## First-order desorption loss and the longest allowed purge

### Model and bound

A precursor dose leaves a coverage $\theta_0>0$ on a flat surface, which is then purged for a time $t$ at a uniform, constant temperature $T$. The sites are identical and independent, and the adsorbate neither reacts nor readsorbs. Each molecule desorbs with the rate constant

$$k=\nu\,e^{-E_d/k_BT},$$

where $k_B$ is Boltzmann's constant, and the prefactor $\nu>0$ and barrier $E_d>0$ are independent of coverage and temperature. The balance $d\theta/dt=-k\theta$ gives $\theta=\theta_0e^{-kt}$, so the fraction lost is

$$f=1-e^{-kt}. \tag{1}$$

Let $\varepsilon$, with $0<\varepsilon<1$, be the largest loss tolerated. Since $f$ increases with $t$, the requirement $f\le\varepsilon$ is equivalent to

$$t\le t_{\max}=\frac{g(\varepsilon)}{\nu}\,e^{E_d/k_BT},\qquad g(\varepsilon)=-\ln(1-\varepsilon). \tag{2}$$

The numerical example is a model of ammonia on silicon nitride at 250 °C, or $T_0=$ 523.15 K, with a tolerance $\varepsilon=$ 0.05. We assume that the ammonia desorbs as intact molecules, with an assumed barrier $E_d=$ 1.5 eV and an assumed prefactor $\nu=$ 10¹³ s⁻¹. All the numbers below belong to this model and are not properties of the real surface. The mean lifetime of an adsorbed molecule is $\tau=1/k=$ 28.2 s, and the longest allowed purge is $t_{\max}=$ 1.45 s.

### Dimensional analysis

The initial coverage cancels from the fractional loss because the balance is linear. Five quantities remain: $t_{\max}$, $\nu$, $E_d$, $k_BT$ and $\varepsilon$. They involve two independent dimensions, time and energy, so Buckingham's theorem leaves three dimensionless groups:

$$\nu t_{\max},\qquad b=\frac{E_d}{k_BT},\qquad \varepsilon.$$

Dimensions therefore require $\nu t_{\max}$ to be a function of $b$ and $\varepsilon$. This fixes the scaling $t_{\max}\propto1/\nu$ for small and large $\nu$ alike, and shows that multiplying $E_d$ and $T$ by a common factor changes nothing. The kinetics supplies the function, which factorizes:

$$\nu t_{\max}=g(\varepsilon)\,e^{b}. \tag{3}$$

By Eq. (1), loss curves for all barriers, prefactors and temperatures collapse onto one curve in the Damköhler number $\mathrm{Da}=kt=t/\tau$. The bound reads $\mathrm{Da}\le g(\varepsilon)$.

### Short and long purges

For $\mathrm{Da}\ll1$, expanding the exponential gives

$$f=\mathrm{Da}\left[1-\tfrac12\mathrm{Da}+O(\mathrm{Da}^2)\right].$$

The leading term is the loss at the initial desorption rate. The correction is negative because the population that can desorb shrinks during the purge. For $\mathrm{Da}\gg1$, the loss approaches unity with the correction $-e^{-\mathrm{Da}}$. The asymptotes $f=\mathrm{Da}$ and $f=1$ intersect at $\mathrm{Da}=1$. This crossover lies at $t=\tau$, where the loss is $1-e^{-1}=$ 0.632.

### Tight and loose tolerances

Write the tolerance factor as an integral and expand its integrand in a geometric series:

$$g(\varepsilon)=\int_0^\varepsilon\frac{du}{1-u}=\varepsilon+\frac{\varepsilon^2}{2}+\frac{\varepsilon^3}{3}+\cdots.$$

For $\varepsilon\ll1$ it follows that

$$t_{\max}=\varepsilon\tau\left[1+\tfrac12\varepsilon+O(\varepsilon^2)\right].$$

The integrand lies between $1$ and $1/(1-\varepsilon)$, so $\varepsilon\le g\le\varepsilon/(1-\varepsilon)$. The linear estimate $\varepsilon\tau$ is thus an allowed purge time, and it falls short of $t_{\max}$ by a fraction of at most $\varepsilon$. In the example it gives 1.41 s, which is 2.52 % below the limit.

For a loose tolerance, introduce the fraction $\delta=1-\varepsilon$ that must survive. Then $t_{\max}=\tau\ln(1/\delta)$, which diverges logarithmically as $\delta\to0$. Each tenfold reduction of $\delta$ adds the same time, $\tau\ln10=$ 64.9 s in the example. The crossover between the linear and logarithmic regimes is $g=1$, where $t_{\max}=\tau$ and $\varepsilon=1-e^{-1}$.

### Low and high barriers

For $b\ll1$, Eq. (3) becomes

$$t_{\max}=\frac{g}{\nu}\left[1+b+O(b^2)\right].$$

The model's purge limit thus falls to the floor $g/\nu$ as the barrier vanishes or the temperature grows without bound. The crossover to exponential dependence is at $b=1$, which at $T_0$ corresponds to a barrier of 45.1 meV.

The example has $b_0=E_d/k_BT_0=$ 33.3 and lies in the regime $b\gg1$. Raising the barrier by $\Delta E$ multiplies $t_{\max}$ by $e^{\Delta E/k_BT}$. A tenfold increase of $\nu$ is therefore offset by a barrier increase of $k_BT\ln10$, or 104 meV at $T_0$. The table shows this sensitivity for four assumed barriers, with $T_0$, $\nu$ and $\varepsilon$ unchanged.

| $E_d$ (eV) | $b$ | $t_{\max}$ (s) | Loss $f$ in a purge of 1 s |
|---|---|---|---|
| 1.3 | 28.8 | 0.0171 | 0.950 |
| 1.4 | 31.1 | 0.157 | 0.278 |
| 1.5 | 33.3 | 1.45 | 0.0348 |
| 1.6 | 35.5 | 13.3 | 0.00385 |

### Temperature scales

Equation (3) gives the local exponent $d\ln t_{\max}/d\ln T=-b$. For a finite change, put $T=T_0(1+x)$ with $x>-1$. Then

$$\ln\frac{t_{\max}(T)}{t_{\max}(T_0)}=-\frac{b_0x}{1+x}=-b_0x+b_0x^2+O(b_0x^3). \tag{4}$$

For $b_0\gg1$ this expansion contains two separate scales. The first term reaches unit magnitude at $|T-T_0|=T_0/b_0=$ 15.7 K, where a linear response of $t_{\max}$ crosses over to an exponential one. The second reaches unity at $|T-T_0|=T_0/\sqrt{b_0}=$ 90.7 K. On this wider scale, the simple exponential $e^{-b_0x}$ underestimates the ratio of purge limits by a factor of order $e$.

Setting the unexpanded expression in Eq. (4) equal to $-\ln2$ gives, for $b_0>\ln2$, the temperature rise that halves the allowed purge:

$$\Delta T_{1/2}=\frac{T_0\ln2}{b_0-\ln2}.$$

Its value in the example is 11.1 K.

### Crossover at a fixed purge time

For a prescribed $t$, Eq. (2) is equivalent to $b\ge\ln(\nu t/g)$. If $\nu t\le g$, this holds at every temperature. If $\nu t>g$, it sets a ceiling:

$$T\le T_\varepsilon=\frac{E_d}{k_B\ln(\nu t/g)}. \tag{5}$$

For $\nu t>1$, define $\Lambda=\ln(\nu t)$ and $T_*=E_d/(k_B\Lambda)$, the temperature at which $\mathrm{Da}=1$. When $|\ln g|\ll\Lambda$,

$$T_\varepsilon=\frac{T_*}{1-(\ln g)/\Lambda}=T_*\left[1+\frac{\ln g}{\Lambda}+\frac{(\ln g)^2}{\Lambda^2}+\cdots\right].$$

Take $\varepsilon<1/2$ and write $g_1=g(\varepsilon)$ and $g_2=g(1-\varepsilon)$. Subtracting the two series gives the temperature interval over which the loss rises from $\varepsilon$ to $1-\varepsilon$:

$$T_{1-\varepsilon}-T_\varepsilon=\frac{T_*}{\Lambda}\ln\frac{g_2}{g_1}\left[1+\frac{\ln(g_1g_2)}{\Lambda}+O(\Lambda^{-2})\right].$$

The relative width of the crossover thus shrinks as $1/\ln(\nu t)$. For a purge of 1 s, the model has $\Lambda=$ 29.9 and $T_*=$ 582 K. Equation (5) places the interval between 529.0 K and 603.6 K, a width of 74.6 K. The leading term gives 79.0 K, and the first correction brings this to 74.1 K.

### The purge window

The purge must also clear the gas. Take a well-mixed chamber with no source of precursor, in which the partial pressure falls as $e^{-t/\tau_r}$ with a residence time $\tau_r$. Dilution by a factor $R>1$ requires $t\ge t_{\min}=\tau_r\ln R$. A purge time satisfying both requirements exists when $t_{\min}\le t_{\max}$, that is, when

$$k\tau_r\le\frac{g(\varepsilon)}{\ln R}. \tag{6}$$

If the premise of no readsorption is relaxed by adding a source $S(t)\ge0$ to the surface balance, the solution becomes

$$\theta(t)=\theta_0e^{-kt}+\int_0^tS(t')\,e^{-k(t-t')}\,dt'\ge\theta_0e^{-kt}.$$

Equation (2) then remains a sufficient condition for a net loss of at most $\varepsilon$.

With an assumed $\tau_r=$ 0.1 s and a required dilution $R=$ 1000, the model's window runs from 0.691 s to 1.45 s. Without readsorption, it closes when Eq. (6) becomes an equality. At $T_0$ this happens when the barrier is lowered to $k_BT_0\ln(\nu t_{\min}/g)=$ 1.47 eV. At the assumed barrier of 1.5 eV, Eq. (5) with $t=t_{\min}$ places the closure at 535 K, or 262 °C. Above this temperature, every purge long enough to clear the gas loses more than the fraction $\varepsilon$ of the adsorbate.

The purge window narrows on heating and closes where a falling curve of $t_{\max}(T)$ meets the horizontal line $t_{\min}=$ 0.691 s. The curves show Eq. (2) for assumed barriers of 1.4, 1.5 and 1.6 eV, with $\nu=$ 10¹³ s⁻¹ and $\varepsilon=$ 0.05 held fixed, and the allowed purge times lie above the line and below the curve. A higher barrier moves the closure to a higher temperature; the vertical line marks it at 262 °C for 1.5 eV.

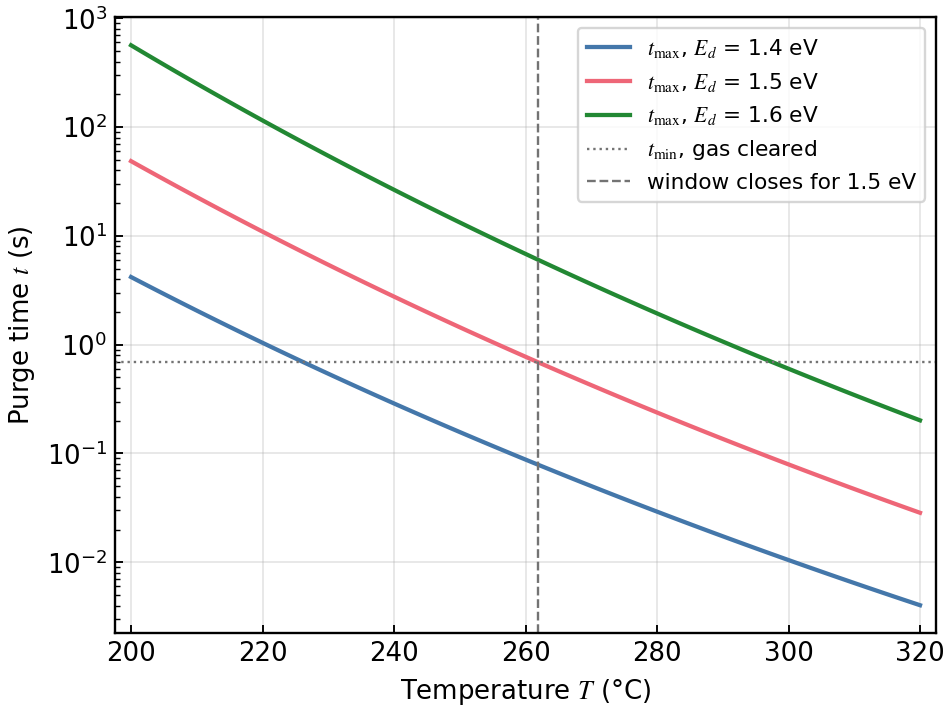

